Dear colleague,

Within second-order perturbation theory, two vibrational intervals and two rotational constants fix the length of a diatomic bond and its quadratic, cubic and quartic stretching constants. A Morse bond obeys one relation among these three constants, so four readings can test the Morse form. I carry out the test for a model of I₂ and follow the errors of the readings through to the verdict.

## Readings and premises

The readings are made up for this exercise and rounded as data would be, so what I infer from them belongs to the model and is no statement about real iodine. The intervals $\tilde\nu_1$ and $\tilde\nu_2$ stand for the Raman shifts from $v=0$ to $v=1$ and to $v=2$, with $J=0$ in both states. The rotational constant $B_v$ is the coefficient of $J(J+1)$ in the term values of the vibrational level $v$.

| Reading | Value (cm⁻¹) | Standard error (cm⁻¹) |
|---|---|---|
| $\tilde\nu_1$ | 213.301 | 0.003 |
| $\tilde\nu_2$ | 425.378 | 0.003 |
| $B_0$ | 0.037312 | 0.000001 |
| $B_1$ | 0.037198 | 0.000001 |

I take the four errors as independent and call them $\sigma_\nu$ for the intervals and $\sigma_B$ for the rotational constants. Each atom has the mass $m$ = 126.9045 amu, treated as free of error, and the reduced mass is $\mu=m/2$.

The nuclei move in a single Born–Oppenheimer potential $V(r)$, in a state without electronic angular momentum. I put the zero of energy at the minimum $r_e$, write $\Delta r=r-r_e$, and define the force constants as the derivatives of $V$ there:

$$V=\tfrac12 f_{rr}\,\Delta r^2+\tfrac16 f_{rrr}\,\Delta r^3+\tfrac1{24}f_{rrrr}\,\Delta r^4+O(\Delta r^5),\tag{1}$$

with $f_{rr}>0$ and $f_{rrr}<0$. The unknowns are $r_e$ and these three constants.

## The Morse coordinate

For a positive inverse length $a$, define

$$y=1-e^{-a\,\Delta r}.$$

This coordinate vanishes at equilibrium and tends to 1 as the atoms separate. Its inverse is $a\,\Delta r=-\ln(1-y)=y+\tfrac12y^2+\tfrac13y^3+\dots$, so that through fourth order

$$(a\,\Delta r)^2=y^2+y^3+\tfrac{11}{12}y^4,\qquad (a\,\Delta r)^3=y^3+\tfrac32y^4,\qquad (a\,\Delta r)^4=y^4.$$

Substitution in (1) gives

$$V=\frac{f_{rr}}{2a^2}\,y^2+\frac{f_{rrr}+3af_{rr}}{6a^3}\,y^3+\frac{f_{rrrr}+6af_{rrr}+11a^2f_{rr}}{24a^4}\,y^4+O(y^5).$$

The parameter $a$ is still free, and the choice

$$a=-\frac{f_{rrr}}{3f_{rr}}\tag{2}$$

removes the cubic term. With it $6af_{rrr}=-18a^2f_{rr}$, and the potential becomes

$$V=\frac{f_{rr}}{2a^2}\,y^2+\frac{f_{rrrr}-7a^2f_{rr}}{24a^4}\,y^4+O(y^5).\tag{3}$$

I abbreviate this as $V=D\,[\,y^2+\varepsilon y^4+O(y^5)\,]$, where

$$D=\frac{f_{rr}}{2a^2},\qquad \varepsilon=\frac{f_{rrrr}-7a^2f_{rr}}{12a^2f_{rr}}.\tag{4}$$

A pure Morse bond is one for which $V=Dy^2$ at every distance. It has $\varepsilon=0$, and its well depth $D_e$, the limit of $V$ as $y\to1$, equals $D$. With (2), these statements are the Morse relations

$$f_{rrrr}=7a^2f_{rr}=\frac{7f_{rrr}^2}{9f_{rr}},\qquad D_e=\frac{f_{rr}}{2a^2}=\frac{9f_{rr}^3}{2f_{rrr}^2}.\tag{5}$$

The pure number $\varepsilon$ therefore measures the departure from Morse form at fourth order. I leave it free and let your readings determine it.

## From force constants to the spectrum

Define the harmonic wavenumber, the equilibrium rotational constant and two pure numbers by

$$\omega_e=\frac{1}{2\pi c}\sqrt{\frac{f_{rr}}{\mu}},\qquad B_e=\frac{\hbar}{4\pi c\mu r_e^2},\qquad \lambda=\sqrt{\frac{2B_e}{\omega_e}},\qquad s=ar_e.\tag{6}$$

In the oscillator coordinate $q=\Delta r/(\lambda r_e)$, with $p=-i\,d/dq$, the radial Hamiltonian for the potential (1), taken through fourth order, reads

$$\frac{H}{hc}=\omega_e\left[\tfrac12(p^2+q^2)+g_3q^3+g_4q^4\right]+\frac{B_eJ(J+1)}{(1+\lambda q)^2}.$$

By (2) and (4) the anharmonic coefficients are

$$g_3=-\tfrac12 s\lambda,\qquad g_4=\tfrac1{24}(7+12\varepsilon)\,s^2\lambda^2.$$

I treat $\lambda$ as small and keep the vibrational terms and $B_v$ through relative order $\lambda^2$. This calls for $g_4$ in first order and $g_3$ in second order.

Put $n=v+\tfrac12$. The harmonic states have $\langle q^2\rangle=n$ and $\langle q^4\rangle=\tfrac32n^2+\tfrac38$. The operator $q^3$ connects $v$ with $v\pm1$ and $v\pm3$, and its squared matrix elements are

$$|\langle v+1|q^3|v\rangle|^2=\tfrac98(v+1)^3,\qquad |\langle v+3|q^3|v\rangle|^2=\tfrac18(v+1)(v+2)(v+3).$$

The second-order shift, in units of $\omega_eg_3^2$, is thus

$$\tfrac98\left[v^3-(v+1)^3\right]+\tfrac1{24}\left[v(v-1)(v-2)-(v+1)(v+2)(v+3)\right]=-\tfrac{15}{4}n^2-\tfrac7{16}.$$

Apart from a constant that cancels in the intervals, the terms for $J=0$ are $G(v)=\omega_en-\omega_ex_e\,n^2$, with

$$\omega_ex_e=\omega_e\left(\tfrac{15}{4}g_3^2-\tfrac32g_4\right)=B_es^2\left(1-\tfrac32\varepsilon\right).\tag{7}$$

First-order perturbation theory in $J(J+1)$ gives $B_v=B_e\langle1-2\lambda q+3\lambda^2q^2\rangle$, the average being taken in the anharmonic state with $J=0$. The mean force vanishes in a stationary state, so to lowest order $\langle q\rangle=-3g_3\langle q^2\rangle=\tfrac32s\lambda n$. Hence $B_v=B_e-\alpha_en$, with

$$\alpha_e=\frac{6B_e^2}{\omega_e}\,(s-1).\tag{8}$$

Equation (8) is free of $\varepsilon$. The change of the rotational constant with $v$ therefore fixes the Morse coordinate, and the vibrational anharmonicity then fixes the quartic remainder.

## The inversion

The term formula gives $\tilde\nu_1=\omega_e-2\omega_ex_e$ and $\tilde\nu_2=2\omega_e-6\omega_ex_e$. Solving these and the two equations for $B_0$ and $B_1$, I find

$$\omega_e=3\tilde\nu_1-\tilde\nu_2,\qquad \omega_ex_e=\tilde\nu_1-\tfrac12\tilde\nu_2,\qquad B_e=\tfrac12(3B_0-B_1),\qquad \alpha_e=B_0-B_1.\tag{9}$$

These combinations are linear in independent readings, so their variances are sums of squares.

| Constant | Value (cm⁻¹) | Error formula | Standard error (cm⁻¹) |
|---|---|---|---|
| $\omega_e$ | 214.5250 | $\sqrt{10}\,\sigma_\nu$ | 0.0095 |
| $\omega_ex_e$ | 0.6120 | $\sqrt{5/4}\,\sigma_\nu$ | 0.0034 |
| $B_e$ | 0.0373690 | $\sqrt{5/2}\,\sigma_B$ | 1.6 × 10⁻⁶ |
| $\alpha_e$ | 1.140 × 10⁻⁴ | $\sqrt2\,\sigma_B$ | 1.4 × 10⁻⁶ |

Equations (8) and (7) now yield, in turn,

$$s=1+\frac{\alpha_e\omega_e}{6B_e^2},\qquad \rho\equiv\frac{\omega_ex_e}{B_es^2},\qquad \varepsilon=\tfrac23(1-\rho).\tag{10}$$

Your readings give $s$ = 3.919 and $\rho$ = 1.066. The bond length and $f_{rr}$ follow from (6), and the other parameters from

$$a=\frac{s}{r_e},\qquad f_{rrr}=-3af_{rr},\qquad f_{rrrr}=(15-8\rho)\,a^2f_{rr},\qquad D=\frac{hc\,\omega_e^2}{4B_es^2}.\tag{11}$$

## How the errors carry through

I work to first order in the errors. A result $Q$ that depends on the four readings $z_i$ then has the variance

$$\sigma_Q^2=\sum_{i=1}^4\left(\frac{\partial Q}{\partial z_i}\right)^2\sigma_i^2.\tag{12}$$

The sum runs over the readings because the constants in (9) share readings and are correlated in pairs. With $\kappa=(s-1)/s$, which is 0.745 here, logarithmic differentiation of (6), (10) and (11) gives

$$\begin{aligned}
d\ln s&=\kappa\,(d\ln\alpha_e+d\ln\omega_e-2\,d\ln B_e),\\
d\ln r_e&=-\tfrac12\,d\ln B_e,\\
d\ln f_{rr}&=2\,d\ln\omega_e,\\
d\ln a&=d\ln s-d\ln r_e,\\
d\ln|f_{rrr}|&=d\ln a+d\ln f_{rr},\\
d\ln D&=d\ln f_{rr}-2\,d\ln a,\\
d\varepsilon&=-\tfrac23\rho\,\left[d\ln(\omega_ex_e)-d\ln B_e-2\,d\ln s\right],\\
d\ln f_{rrrr}&=2\,d\ln a+d\ln f_{rr}+\frac{12\,d\varepsilon}{7+12\varepsilon}.
\end{aligned}$$

To evaluate (12), I shift one reading by its standard error, pass the shift through (9) and this chain, and add the squares of the four outcomes.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $r_e$ (Å) | 2.666361 | 5.6 × 10⁻⁵ |
| $f_{rr}$ (eV/Å²) | 10.73848 | 9.5 × 10⁻⁴ |
| $f_{rrr}$ (eV/Å³) | -47.35 | 0.44 |
| $f_{rrrr}$ (eV/Å⁴) | 150.0 | 6.5 |
| $a$ (Å⁻¹) | 1.470 | 0.014 |
| $D$ (eV) | 2.486 | 0.046 |
| $\varepsilon$ | -0.044 | 0.014 |

The relative error grows with the order of the derivative: it is 0.0088 % for $f_{rr}$, 0.92 % for $f_{rrr}$ and 4.3 % for $f_{rrrr}$.

## The Morse test

I adopt three standard errors as the threshold for rejection. The inferred $\varepsilon$ lies 3.2 standard errors below zero, so the readings reject the pure Morse bond. In terms of your measurement, setting $\varepsilon=0$ in (7) and eliminating $s$ from (8) would require

$$\alpha_e=\frac{6B_e^2}{\omega_e}\left(\sqrt{\frac{\omega_ex_e}{B_e}}-1\right),$$

which is 1.19 × 10⁻⁴ cm⁻¹, whereas $B_0-B_1$ is 1.14 × 10⁻⁴ cm⁻¹.

If you compare force constants instead, their correlation has to be kept. The Morse prediction $f^{\mathrm M}_{rrrr}=7f_{rrr}^2/(9f_{rr})$ is (162.4 ± 3.0) eV/Å⁴. By (10) and (11), the inferred and the predicted constants are

$$f_{rrrr}=\frac{f_{rr}}{r_e^2}\left(15s^2-\frac{8\,\omega_ex_e}{B_e}\right),\qquad f^{\mathrm M}_{rrrr}=\frac{7f_{rr}s^2}{r_e^2}.$$

An error in $s$ moves them in the same direction, by 30 and 14 times $a^2f_{rr}\,d\ln s$, and so moves their difference by 16 times that amount. Applied to the difference itself, (12) gives

$f_{rrrr}-f^{\mathrm M}_{rrrr}$ = (-12.3 ± 3.6) eV/Å⁴,

which again exceeds three standard errors in magnitude. Adding the two separate errors in quadrature would give 7.1 eV/Å⁴, and the same difference would wrongly appear to lie within two standard errors of zero.

The inversion drops terms beyond relative order $\lambda^2$, with $\lambda$ = 0.0187, and I check next whether this truncation can imitate the departure. With the inferred $r_e$, $a$ and $D$, I diagonalise the radial Hamiltonian for $V=Dy^2$, expanding neither the potential nor the centrifugal term, on a sinc-function grid of spacing $1/2$ over $|q|\le6$. The intervals come from the levels with $J=0$, and $B_v$ is taken as half the spacing between $J=0$ and $J=1$.

Passed through (9) and (10), these levels return $\varepsilon$ = 0.0019 in place of zero. The same procedure for $V=D(y^2+\varepsilon y^4)$ returns -0.0412 in place of the -0.0443 put in. Both shifts are less than half the standard error of $\varepsilon$, so a pure Morse bond with these parameters does not produce the inferred value through the truncation.

## The well depth

For a pure Morse bond, (5), (7) and (11) offer two routes to the well depth. One is $D$ itself, (2.486 ± 0.046) eV. The other uses the vibrational intervals without the rotational constants:

$$D_{\mathrm{vib}}=\frac{hc\,\omega_e^2}{4\,\omega_ex_e}=\frac{D}{\rho}.$$

With $d\ln D_{\mathrm{vib}}=2\,d\ln\omega_e-d\ln(\omega_ex_e)$, it comes to (2.331 ± 0.013) eV. The ratio of the two is $\rho=1-\tfrac32\varepsilon$, so their disagreement restates the Morse test and adds no independent evidence.

Neither number is a determination of $D_e$ once the Morse form is given up. Adding a term $\eta Dy^5$ to the potential leaves $r_e$, $f_{rr}$, $f_{rrr}$ and $f_{rrrr}$ unchanged, and with them all four readings at the order kept, yet it shifts the limit at $y\to1$ by $\eta D$. The same argument shows that $\varepsilon=0$ is necessary for a Morse bond without being sufficient. The error attached to $D$ is thus the error of the coefficient of $y^2$ in (3), and it sets no bound on $D_e-D$.

## Which reading to improve

Keeping in $d\varepsilon$ the contributions of the two small differences $\omega_ex_e$ and $\alpha_e$, and dropping those of $\omega_e$ and $B_e$, reduces (12) to

$$\sigma_\varepsilon^2\simeq\frac49\rho^2\left[\frac54\left(\frac{\sigma_\nu}{\omega_ex_e}\right)^2+8\kappa^2\left(\frac{\sigma_B}{\alpha_e}\right)^2\right].\tag{13}$$

This gives $\sigma_\varepsilon$ = 0.0137, against 0.0136 from the full sum. The rotational term supplies 92 % of the variance in (13), so the rotational constants are the readings to improve first. The two terms become equal at

$$\sigma_B=\sqrt{\frac5{32}}\;\frac{\alpha_e\,\sigma_\nu}{\kappa\,\omega_ex_e},$$

which is 3.0 × 10⁻⁷ cm⁻¹. If you reach that precision in $B_0$ and $B_1$, the standard error of $\varepsilon$ falls to 0.0055, and beyond it the Raman intervals contribute the larger share.

How far can better rotational constants alone reduce the error of $\varepsilon$? I plot $\sigma_\varepsilon$ from the full sum (12) against $\sigma_B$, together with what each term of (13) would give by itself, holding the four readings and $\sigma_\nu$ = 0.003 cm⁻¹ fixed. At your present precision the error falls almost in proportion to $\sigma_B$, but below the crossing of the two terms it levels off near 0.0039, a floor that only better Raman intervals can lower.

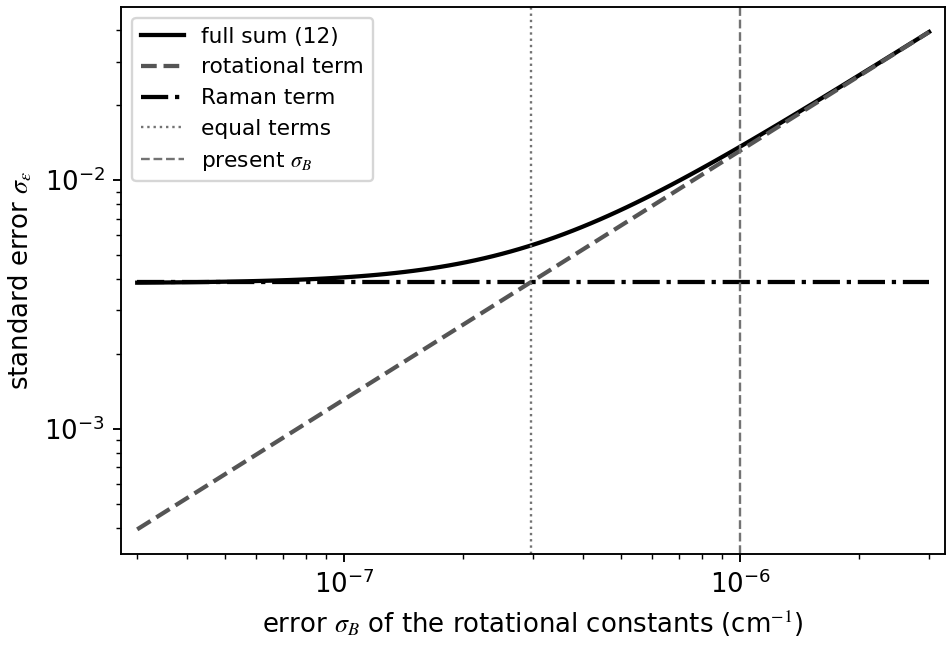

With best regards